# Quantum limits on amplifier noise: an InP HEMT at 5 GHz

## Problem

A microwave receiver uses an amplifier built on an InP high-electron-mobility transistor (HEMT). At the signal frequency $f$ = 5 GHz its noise temperature is $T_N$ = 2 K. Its power gain is assumed to be 40 dB, that is, $G_H$ = 10000. The signal is a coherent pulse of power $P$ = 10⁻¹⁵ W and duration $\tau$ = 100 ns.

Three receiver chains are to be compared.

- **Chain I:** the signal enters the HEMT amplifier directly.
- **Chain II:** the signal passes through a phase-preserving preamplifier with the least possible added noise, then a lossy link, then the HEMT amplifier.
- **Chain III:** as chain II, but the preamplifier is phase-sensitive and adds no noise.

The preamplifier gain is assumed to be 20 dB, that is, $G_P$ = 100. In chain III this gain applies to the quadrature that carries the signal. The link has an assumed power transmission $\eta$ = 0.8 and an assumed temperature $T_L$ = 0.1 K.

All stages are taken to be linear, matched and free of feedback, with mutually independent noise sources. Gain and noise are flat across the spectrum of the pulse. The HEMT amplifier is modelled as phase-preserving, with equal noise in the two quadratures. The results are those of this model receiver.

1. Derive the lower bounds on the noise added by a linear amplifier.
2. Express the noise of the HEMT amplifier in quanta and compare it with the bound.
3. Find its noise figure for the coherent pulse, and for a reference source of noise temperature $T_0$ = 290 K.
4. Find the added noise and the noise figure of chain II.
5. Do the same for chain III, and check it against the bound.
6. For each chain, find the pulse duration that gives a signal-to-noise ratio $\rho_*$ = 25 at the same power.

## Conventions

The pulse is treated as one mode of the transmission line. It spans many carrier cycles, and each of its photons is assigned the energy $hf$, where $h$ is Planck's constant. The annihilation operator $a$ of the mode obeys $[a,a^\dagger]=1$. The in-phase and quadrature amplitudes, the I and Q of the signal, are

$$X_1=\frac{a+a^\dagger}{2},\qquad X_2=\frac{a-a^\dagger}{2i},\qquad [X_1,X_2]=\frac{i}{2}.$$

Write $V(X)$ for the variance of $X$. Since $X_1^2+X_2^2=a^\dagger a+\tfrac12$, the sum $V(X_1)+V(X_2)$ measures noise in quanta.

A coherent state, the vacuum included, has $V(X_1)=V(X_2)=\tfrac14$, so its noise is half a quantum. A thermal state at temperature $T$ has

$$V(X_1)=V(X_2)=\frac12\left(\bar n+\frac12\right),\qquad \bar n=\frac{1}{e^{hf/k_BT}-1},$$

where $k_B$ is Boltzmann's constant. Gains are power ratios, and a ratio $x$ in decibels is $10\log_{10}x$.

## Solution

### 1. The bounds

Let the output mode have the annihilation operator $b=Y_1+iY_2$. A linear amplifier is defined by

$$Y_k=\sqrt{G_k}\,X_k+L_k,\qquad k=1,2,$$

with both square roots positive. The Hermitian operators $L_k$ describe the internal noise. They act on the amplifier's own degrees of freedom and therefore commute with $X_1$ and $X_2$. They are taken to have zero mean and to be uncorrelated with the input. The variances then add:

$$V(Y_k)=G_k\,[\,V(X_k)+A_k\,],\qquad A_k=\frac{V(L_k)}{G_k}. \tag{1}$$

The number $A_k$ is the added noise of quadrature $k$, referred to the input.

The output is a field mode too, so it must satisfy $[Y_1,Y_2]=i/2$. Inserting the amplifier relation gives

$$\frac{i}{2}=\frac{i}{2}\sqrt{G_1G_2}+[L_1,L_2],$$

and hence

$$[L_1,L_2]=\frac{i}{2}\left(1-\sqrt{G_1G_2}\right).$$

Unless $G_1G_2=1$, the two noise operators fail to commute, and neither can be zero. Robertson's uncertainty relation, $V(L_1)V(L_2)\ge\tfrac14|\langle[L_1,L_2]\rangle|^2$, turns this into

$$V(L_1)V(L_2)\ge\frac{1}{16}\left(1-\sqrt{G_1G_2}\right)^2.$$

Dividing by $G_1G_2$ gives the Caves limit for a phase-sensitive amplifier:

$$A_1A_2\ge\frac{1}{16}\left(1-\frac{1}{\sqrt{G_1G_2}}\right)^2. \tag{2}$$

A phase-preserving amplifier has $G_1=G_2=G$, so that $\langle b\rangle=\sqrt G\,\langle a\rangle$ for any signal phase. Its total added noise is $A=A_1+A_2$. The inequality of arithmetic and geometric means gives $A\ge2\sqrt{A_1A_2}$, and with (2) this becomes the Caves limit for a phase-preserving amplifier:

$$A\ge\frac12\left|1-\frac1G\right|. \tag{3}$$

This bound can be reached. For $G\ge1$, let $c$ be an internal mode in its vacuum state, and take

$$b=\sqrt G\,a+\sqrt{G-1}\,c^\dagger.$$

Then $[b,b^\dagger]=G-(G-1)=1$, as required. Each noise operator has the variance $(G-1)/4$, so $A=\tfrac12(1-1/G)$. This is the preamplifier of chain II.

### 2. The HEMT amplifier in quanta

We define the noise temperature as the added noise energy per mode, referred to the input and divided by $k_B$:

$$k_BT_N=A\,hf.$$

In this convention the half quantum that arrives with the signal belongs to the source and is not counted in $T_N$.

At 5 GHz one quantum has the energy $hf$ = 3.31 × 10⁻²⁴ J, which corresponds to $hf/k_B$ = 0.240 K. The HEMT amplifier therefore adds

$A_H$ = (2 K)/(0.240 K) = 8.33 quanta.

At the gain $G_H$, the bound (3) is $A_{\min}$ = 0.49995 quanta, or a noise temperature $A_{\min}hf/k_B$ = 0.120 K. The amplifier's added noise is 16.7 times the minimum.

### 3. Noise figure

Choose the phase reference so that the signal lies along $X_1$, and let the receiver read this one quadrature. The signal-to-noise ratio is defined as the squared mean divided by the variance. A coherent pulse with mean photon number $n$ has $\langle X_1\rangle=\sqrt n$, so (1) gives

$$\rho_{\rm in}=\frac{n}{1/4}=4n,\qquad \rho_{\rm out}=\frac{G_1n}{G_1\left(\tfrac14+A_1\right)}.$$

The noise figure for a coherent input is their ratio:

$$F=\frac{\rho_{\rm in}}{\rho_{\rm out}}=1+4A_1. \tag{4}$$

A phase-preserving amplifier with equal noise in the two quadratures has $A_1=A/2$. For $G\ge1$, the bound (3) then gives

$$F=1+2A\ge2-\frac1G. \tag{5}$$

At high gain this limit tends to 2, or 3.01 dB. The added half quantum then equals the half quantum of the input, and the signal-to-noise ratio is halved.

The given pulse contains

$n=P\tau/hf$ = (1.00 × 10⁻²² J)/(3.31 × 10⁻²⁴ J) = 30.2 photons,

so $\rho_{\rm in}$ = 121. For chain I, (5) gives $F_{\rm I}=1+2A_H$ = 17.7, or 12.5 dB, and the output ratio is 6.83.

Now let the source carry $N_s$ quanta of noise, shared equally between the quadratures. Equation (1) then gives the noise figure $1+A/N_s$. The reference source has $N_s=k_BT_0/hf$, so its noise figure is $1+T_N/T_0$ = 1.0069, or 0.0298 dB. The two noise figures of the same amplifier differ because $T_N$ is compared with 290 K in this case and with $hf/2k_B$ = 0.120 K for the coherent pulse.

### 4. Chain II: phase-preserving preamplifier

**Cascade rule.** Feed the output of one stage (single prime) into a second stage (double prime). The total gain of quadrature $k$ is $G_k'G_k''$, and the total noise operator is $\sqrt{G_k''}\,L_k'+L_k''$. The two noise sources are independent, so their variances add. Dividing by the total gain gives

$$A_k=A_k'+\frac{A_k''}{G_k'}. \tag{6}$$

For phase-preserving stages, summing over $k$ gives the same rule for $A$.

**The link.** A matched lossy line mixes the signal with a thermal mode $d$ at the line's temperature:

$$b=\sqrt\eta\,a+\sqrt{1-\eta}\,d.$$

This preserves the commutator, since $\eta+(1-\eta)=1$. It is a phase-preserving stage of gain $\eta$, with the added noise

$$A_L=\frac{1-\eta}{\eta}\left(\bar n_L+\frac12\right).$$

At $T_L$ = 0.1 K we have $hf/k_BT_L$ = 2.40 and $\bar n_L$ = 0.0998, so $A_L$ = 0.150 quanta.

**The back end.** The link and the HEMT amplifier together have the gain $G_B=\eta G_H$ = 8000. By (6), their added noise is

$A_B=A_L+A_H/\eta$ = 0.15 + 10.42 = 10.57 quanta.

**The whole chain.** Putting the preamplifier in front and applying (6) again gives

$$A_{\rm II}=\frac12\left(1-\frac{1}{G_P}\right)+\frac{A_B}{G_P}.$$

The preamplifier contributes 0.495 quanta and the back end 0.106 quanta. The sum is $A_{\rm II}$ = 0.601 quanta, a noise temperature of 0.144 K. From (5),

$$F_{\rm II}=2+\frac{2A_B-1}{G_P},$$

which is 2.20, or 3.43 dB.

The chain is itself a phase-preserving amplifier of gain $G_PG_B$. Its excess over the bound (3) is

$$A_{\rm II}-\frac12\left(1-\frac{1}{G_PG_B}\right)=\frac{1}{G_P}\left[A_B-\frac12\left(1-\frac{1}{G_B}\right)\right],$$

or 0.101 quanta. The preamplifier thus divides the back end's excess noise by $G_P$, and raising $G_P$ brings the chain toward the bound from above.

### 5. Chain III: phase-sensitive preamplifier

The right side of (2) vanishes at $G_1G_2=1$. The transformation

$$b=a\cosh r+a^\dagger\sinh r$$

realises this case with a real squeezing parameter $r$. It preserves the commutator because $\cosh^2r-\sinh^2r=1$. In quadratures it reads

$$Y_1=e^{r}X_1,\qquad Y_2=e^{-r}X_2,$$

with no noise operators at all. The gains are $G_1=e^{2r}=G_P$ and $G_2=1/G_P$, so the assumed gain corresponds to $r$ = 2.30.

A coherent input leaves this stage with $V(Y_1)=G_P/4$ = 25 and $V(Y_2)=1/(4G_P)$ = 0.00250. The second variance lies below the vacuum value of $\tfrac14$, so the output is a squeezed state. The product of the variances remains $\tfrac1{16}$.

The back end adds $A_B/2$ to each quadrature. By (6), the whole chain has

$$A_1=\frac{A_B}{2G_P},\qquad A_2=\frac{G_PA_B}{2}.$$

The values are $A_1$ = 0.0528 quanta and $A_2$ = 528 quanta. For a signal along $X_1$, (4) gives

$$F_{\rm III}=1+\frac{2A_B}{G_P},$$

which is 1.21, or 0.833 dB. This noise figure falls below 2 when $G_P>2A_B$, that is, for a preamplifier gain above 21.1, or 13.3 dB.

The limit (5) presupposes equal quadrature gains, so the bound that applies to chain III is (2). The total gains are $G_PG_B$ and $G_B/G_P$, whose geometric mean is $G_B$. The bound therefore requires

$$A_1A_2=\frac{A_B^2}{4}\ge\frac1{16}\left(1-\frac1{G_B}\right)^2.$$

The left side is 27.9 and the right side is 0.0625, so the bound is satisfied.

The product $A_1A_2$ does not depend on $G_P$. The preamplifier lowers the input-referred noise of one quadrature by the same factor by which it raises that of the other. A signal placed along $X_2$ and read in that quadrature would have the noise figure $1+4A_2$, or 33.3 dB. Chain III therefore needs the signal phase aligned with the amplified quadrature to deliver $F_{\rm III}$.

### 6. Pulse duration

Combining $n=P\tau/hf$ with $\rho_{\rm out}=4n/F$ and setting $\rho_{\rm out}=\rho_*$ gives

$$\tau_*=\frac{\rho_*F}{4}\,\frac{hf}{P}.$$

The last factor is an energy divided by a power:

$hf/P$ = (3.31 × 10⁻²⁴ J)/(10⁻¹⁵ W) = 3.31 ns.

The table collects the results for a signal along $X_1$.

| Chain | $A_1$ (quanta) | $F$ | $F$ (dB) | $\rho_{\rm out}$ at 100 ns | $\tau_*$ (ns) |
|---|---|---|---|---|---|
| I | 4.17 | 17.7 | 12.5 | 6.83 | 366 |
| II | 0.300 | 2.20 | 3.43 | 54.8 | 45.6 |
| III | 0.0528 | 1.21 | 0.833 | 99.7 | 25.1 |

Compared with the HEMT amplifier alone, chain II shortens the required pulse by a factor of 8.03, and chain III by a factor of 14.6. As $G_P$ grows without limit, $F_{\rm II}$ tends to 2 and $F_{\rm III}$ tends to 1. The required durations then approach 41.4 ns for the phase-preserving chain and 20.7 ns for the phase-sensitive chain, the latter being set by the noise of the coherent pulse itself.

How much preamplifier gain does it take to approach these limits? The plot shows the three noise figures against $G_P$ for a signal along $X_1$, with $T_N$ = 2 K, $\eta$ = 0.8 and $T_L$ = 0.1 K held fixed. At unit gain chains II and III are both worse than the HEMT amplifier alone because of the lossy link; chain III crosses $F=2$ at $G_P=2A_B$, or 13.3 dB, and only well above this gain do the curves level off, chain II toward 3.01 dB and chain III toward 0 dB.

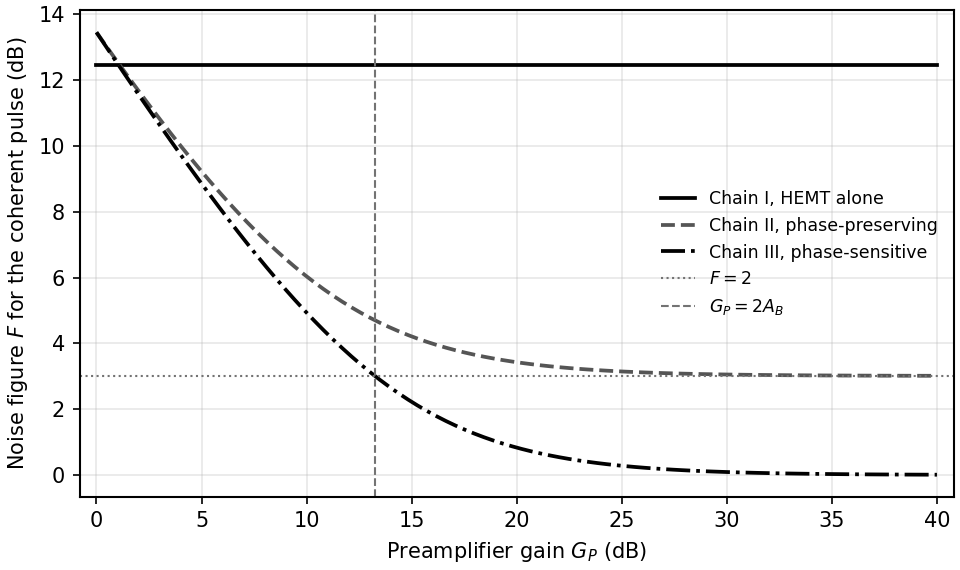

